Appendix A. Coupler imbalance of a Mach–Zehnder switch inferred from its extinction

A.1 Model and data

Consider a model of a thin-film lithium niobate switch: two directional couplers joined by two arms, with electrodes that set the phase difference φ between the arms. The light is monochromatic, occupies one mode of one polarization in each guide and is nowhere reflected. Coupler j (j = 1 at the input, j = 2 at the output) is lossless and transfers the fraction ½ + dⱼ of the power to the opposite guide, with |dⱼ| < ½. Arms 1 and 2 transmit the field fractions a₁ and a₂, which do not depend on the voltage V. The phase is linear in the voltage, φ = π(V − V₀)/Vπ. No material constant enters, and the results hold under these premises.

The guides are numbered 1 and 2 throughout the device. Path mn leads from input n to output m, so 11 and 22 are the bar paths and 21 and 12 the cross paths. The detected power is Pₘₙ = P₀ ηₘ ξₙ |Mₘₙ|². Here P₀ is the source power, M is the field transfer matrix, and ξₙ and ηₘ are unknown, voltage-independent efficiencies of coupling onto and off the chip.

The following readings were made for this exercise and are rounded as measured data are. They give the maximum and minimum of each fringe. The dark signal has been subtracted, so a reading can be negative.

Path 11 (bar): Pmax = 0.412 mW, Pmin = 168 nW
Path 22 (bar): Pmax = 0.371 mW, Pmin = 146 nW
Path 21 (cross): Pmax = 0.386 mW, Pmin = 1 nW
Path 12 (cross): Pmax = 0.394 mW, Pmin = −1 nW

The bar minima and cross maxima occur at 0.62 V. The next extrema, the bar maxima and cross minima, occur at 3.84 V. Both voltages are rounded to steps of 0.01 V, and the bias is assumed to lie within δV = 2 mV of the true extremum when a power is read.

A separate test coupler on the same chip, with its own unknown coupling efficiencies, gives the powers Q₁₁ = 0.243 mW, Q₂₂ = 0.219 mW, Q₂₁ = 0.237 mW and Q₁₂ = 0.244 mW. Its imbalance is assumed to have the same sign as d₁ + d₂.

Each power reading P carries an independent error of zero mean and variance ε²P² + σ₀², with ε = 0.01 and σ₀ = 2 nW. The task is to find Vπ, the imbalances d₁ and d₂ and the ratio a₁/a₂, together with their uncertainties.

A.2 The four fringes

Choose the port phases so that the matrix Cⱼ of coupler j has the rows (tⱼ, ikⱼ) and (ikⱼ, tⱼ), with tⱼ = √(½ − dⱼ) and kⱼ = √(½ + dⱼ). Up to a common phase the arms have the diagonal matrix D with entries a₁ exp(iφ) and a₂. The product M = C₂DC₁ has the elements

M₁₁ = t₁t₂a₁ exp(iφ) − k₁k₂a₂,
M₂₂ = −k₁k₂a₁ exp(iφ) + t₁t₂a₂,
M₂₁ = i[t₁k₂a₁ exp(iφ) + k₁t₂a₂],
M₁₂ = i[k₁t₂a₁ exp(iφ) + t₁k₂a₂].   (A1)

Each element is a sum of two waves, one from each arm. The bar paths have their minima at φ = 0 and the cross paths at φ = π. Hence V₀ = 0.62 V and Vπ = 3.22 V. Rounding and bias setting together shift Vπ by at most 0.014 V.

Let α and β be the magnitudes of the two waves in one element, and let ψ be the phase measured from the minimum of that fringe. The squared modulus is (α − β)² + 4αβ sin²(ψ/2), and its maximum is (α + β)². Therefore

P/Pmax = ρ + (1 − ρ) sin²(ψ/2),   (A2)

ρ = Pmin/Pmax = [(α − β)/(α + β)]² = tanh²(L/2),   (A3)

where L = |ln(α/β)|. The extinction is defined as X = −10 log₁₀ ρ, in decibels. The source power, the coupling efficiencies and any loss common to both arms cancel in ρ.

The logarithm in L makes the contributions of the couplers and arms additive. Define

uⱼ = ln(kⱼ/tⱼ) = artanh(2dⱼ),
s = u₁ + u₂,   w = u₁ − u₂,   g = ln(a₁/a₂).   (A4)

Thus s measures the common imbalance of the couplers, w their mismatch and g the inequality of the arm losses. Reading α and β from (A1) gives

L₁₁ = |s − g|,   L₂₂ = |s + g|,
L₂₁ = |g − w|,   L₁₂ = |g + w|.   (A5)

A.3 Identical couplers and equal arm losses

Put d₁ = d₂ = d and a₁ = a₂ = a. Since (k² − t²)² = 4d² and 4t²k² = 1 − 4d², equation (A1) yields

|M₁₁|² = |M₂₂|² = a²[4d² + (1 − 4d²) sin²(φ/2)],
|M₂₁|² = |M₁₂|² = a²(1 − 4d²) cos²(φ/2).   (A6)

The two waves that reach the cross port have each crossed once and gone straight once. Both have the magnitude atk, so they cancel fully at φ = π for any d. The waves that reach the bar port have the magnitudes at² and ak², and their difference 2a|d| survives at φ = 0.

The bar and cross powers in (A6) add up to a². The bar port therefore cannot fall below 4d² of the transmitted power, which is 4d²a² of the power entering the first coupler. The fringe ratios are

ρ(bar) = 4d²,   ρ(cross) = 0.   (A7)

The inversion below leaves w and g free, so that the premises of (A7) are tested by the data.

A.4 What the fringes determine

Equation (A3) is inverted by

L = 2 artanh √ρ.   (A8)

For real x and y, the larger of |x − y| and |x + y| is |x| + |y|, and their mean is the larger of |x| and |y|. Applied to (A5), these identities give

max(|s|, |g|) = (L₁₁ + L₂₂)/2,   (A9)

|g| + |w| = max(L₂₁, L₁₂).   (A10)

Two ambiguities follow. First, the bar fringes are unchanged when s and g are exchanged. By themselves they cannot distinguish imbalanced couplers from unequal arm losses. The cross fringes can when the bound on |g| from (A10) lies below the value (A9), for that value must then be |s|.

Second, reversing the signs of s, w and g together interchanges tⱼ with kⱼ and a₁ with a₂. This interchanges α and β in each element of (A1) and leaves all four powers unchanged at every φ. The fringes thus cannot tell whether the couplers transfer too much or too little, and the sign has to come from the test coupler.

On the branch s > |g|, the first line of (A5) gives

s = (L₁₁ + L₂₂)/2,   g = (L₂₂ − L₁₁)/2.   (A11)

From here on, d denotes the imbalance of two identical couplers with this value of s:

d = ½ tanh(s/2).   (A12)

For unequal couplers, adding dⱼ = ½ tanh uⱼ for j = 1 and 2 gives the mean imbalance

(d₁ + d₂)/2 = sinh s/[2(cosh s + cosh w)],   (A13)

which reduces to (A12) at w = 0.

A.5 Propagation of errors

Write σ(x) for the standard deviation of x and work to first order in the reading errors. A change of the two readings of a fringe changes its ratio by δρ = (δPmin − ρ δPmax)/Pmax. The errors are independent, so their variances add:

σ²(ρ) = 2ε²ρ² + (1 + ρ²)σ₀²/Pmax².   (A14)

Differentiating (A8) gives dL/dρ = 1/[√ρ (1 − ρ)], and hence

σ(L) = σ(ρ)/[√ρ (1 − ρ)].   (A15)

The two bar fringes share no reading. Equations (A11) and (A12) then give

σ(s) = σ(g) = ½ √[σ²(L₁₁) + σ²(L₂₂)],
σ(d) = (1 − 4d²) σ(s)/4.   (A16)

The second derivative of (A8) is (3ρ − 1)/[2ρ√ρ (1 − ρ)²]. Multiplied by σ²(ρ)/2, it gives the part of the second-order mean shift of L that comes from the curvature of (A8). For small ρ the magnitude of this part is the fraction σ(ρ)/(4ρ) of σ(L), so the linear treatment requires σ(ρ) ≪ ρ.

At a null that is consistent with zero this condition fails, and (A15) diverges as ρ tends to zero. For such a fringe we adopt ρ + 3σ(ρ) as the upper limit of the ratio. Because (A8) increases monotonically, inserting this limit gives the corresponding upper limit of L. For small ratios L ≈ 2√ρ, so halving the limit on L requires a fourfold reduction of the limit on ρ.

An error of the bias acts in one direction. It displaces the phase from the extremum by at most π δV/Vπ. By (A2), it raises the minimum and lowers the maximum by at most bPmax each, where b = [π δV/(2Vπ)]². The ratio ρ′ obtained with the displaced bias therefore obeys

ρ ≤ ρ′ ≤ (ρ + b)/(1 − b).   (A17)

An upper limit on ρ′ is thus also an upper limit on ρ, and the true ratio is at least ρ′(1 − b) − b.

A.6 Inferred parameters

For the bar paths, (A3), (A8), (A14) and (A15) give

ρ₁₁ = 4.08 × 10⁻⁴, σ(ρ₁₁) = 7.5 × 10⁻⁶, L₁₁ = 0.04039 ± 0.00037,
ρ₂₂ = 3.94 × 10⁻⁴, σ(ρ₂₂) = 7.7 × 10⁻⁶, L₂₂ = 0.03968 ± 0.00039.

Here and below, ± denotes one standard deviation. The second-order fraction σ(ρ)/(4ρ) is at most 0.0049 for these two fringes, so both meet the condition σ(ρ) ≪ ρ.

Both cross minima lie within one standard deviation of zero. The upper limits of their ratios are 1.8 × 10⁻⁵ for path 21 and 1.3 × 10⁻⁵ for path 12. By (A8) and (A10),

|g| + |w| ≤ 0.0085.   (A18)

Equation (A9) requires either |s| or |g| to equal 0.0400. If it were |g|, at least one cross path would have a ratio of 4.0 × 10⁻⁴ or more, above both limits. The bar floor therefore comes from the couplers, and |s| > |g|.

The sign follows from the test coupler. Its coupling efficiencies cancel in the combination Q₂₁Q₁₂/(Q₁₁Q₂₂) = (k/t)⁴, so that

u = ¼ ln[Q₂₁Q₁₂/(Q₁₁Q₂₂)],
σ(u) = ¼ √[Σ (ε² + σ₀²/Qₘₙ²)],   (A19)

with the sum taken over the four readings. Its imbalance ½ tanh u has the standard deviation ½(1 − tanh²u) σ(u) and equals 0.0104 ± 0.0025. This is positive by 4.2 standard deviations, which selects s > 0. Equations (A11), (A12) and (A16) now give

s = 0.04004 ± 0.00027,
g = -0.00036 ± 0.00027,
d = 0.01001 ± 0.00007.

The ratio of the arm power transmissions, 20g/ln 10 in decibels, is -0.0031 ± 0.0023 dB. It lies within two standard deviations of equal loss.

Two systematic effects on the mean imbalance remain to be bounded. Setting |w| to the limit (A18) lowers (A13) by 1.8 × 10⁻⁷, less than a hundredth of σ(d). With Vπ at the lower end of its range, the bias tolerance gives b = 9.6 × 10⁻⁷. Replacing both bar ratios by their lower limits from (A17) then lowers d by 1.2 × 10⁻⁵, less than a quarter of σ(d).

The couplers of the model switch thus have a mean cross-to-bar splitting of 51.00:49.00. The individual couplers are less well determined. The slope of ½ tanh u is at most ½, so |d₁ − d₂| ≤ |w|/2, and each dⱼ lies within 0.0021 of the mean. The mean is obtained from two resolved minima, whereas the mismatch is limited by the square root of the noise at a null.

The one-parameter model (A7) can be tested against all four ratios. Minimizing the sum of squared, error-weighted residuals over d leaves

χ² = (ρ₁₁ − ρ₂₂)²/[σ²(ρ₁₁) + σ²(ρ₂₂)] + ρ₂₁²/σ²(ρ₂₁) + ρ₁₂²/σ²(ρ₁₂).   (A20)

Its value is 2.2, below the expectation of 3 for three degrees of freedom. The data are consistent with identical couplers and equal arm losses.

A.7 Consequences

The interferometer determines |d| with a standard deviation 37 times smaller than the test coupler gives, although the same error law applies to both. The reason appears on using a single bar fringe with (A7). Then |d| = ½√ρ, and (A14) gives

σ²(d) = ε²d²/2 + (1 + 16d⁴)σ₀²/(8d Pmax)².   (A21)

In the interferometer the relative reading error ε is multiplied by the small quantity d. In the test coupler it contributes about ε/4 to the standard deviation of a small imbalance, however small that imbalance is.

The inferred bar floor is 4d² = 4.01 × 10⁻⁴ of the transmitted power. Its extinction is X = −20 log₁₀(2d), with σ(X) = 20σ(d)/(d ln 10), which gives 33.97 ± 0.06 dB.

Unequal arm losses cannot remove this floor from both inputs. By (A5), the larger of L₁₁ and L₂₂ is |s| + |g|, so the worse bar path has ρ ≥ tanh²(s/2) = 4d² for any g and w. The choice g = s nulls path 11, but it lowers the extinction of path 22 to 28.0 dB. With identical couplers it also raises both cross ratios from zero to 4d².

An extinction of at least X on both bar paths therefore requires |d| ≤ ½ × 10^(−X/20). For a target of 40 dB the limit is |d| ≤ 0.0050. The inferred imbalance exceeds it, so no setting of the bias or of the arm losses brings this switch to that target on both bar paths.

The plot below shows the fringe ratios from (A3) and (A5) against the arm-loss inequality g, for identical couplers (w = 0) with the inferred s = 0.04004. The two bar curves cross at g = 0 on the floor 4d², above the ratio that corresponds to the 40 dB target. Each bar path falls to zero at g = s or g = −s, but the other then rises well above the floor, and the cross ratios rise from zero to meet it.

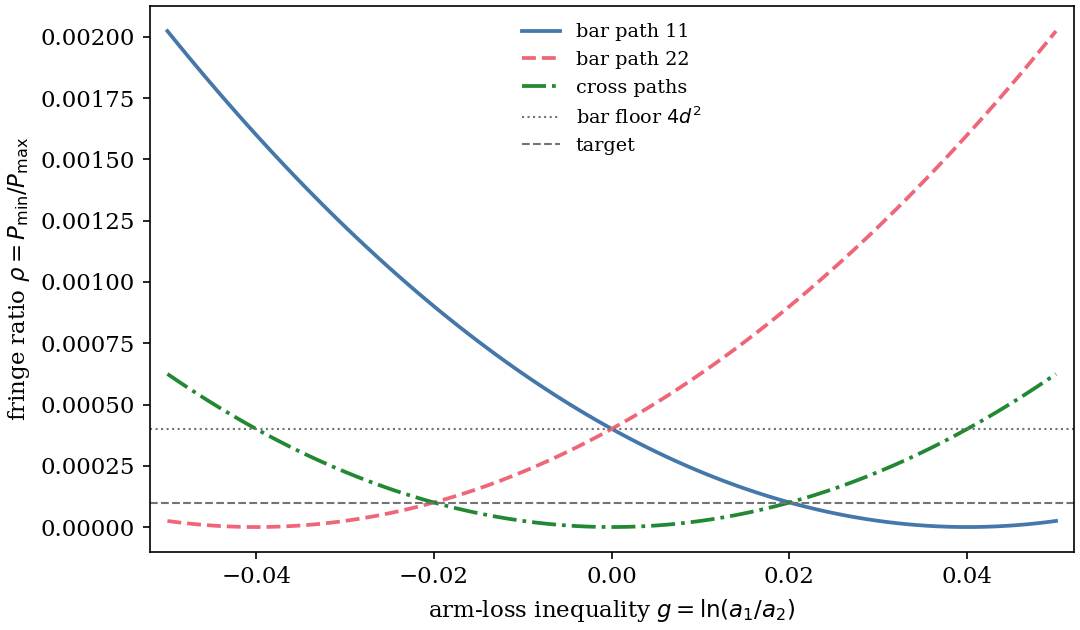

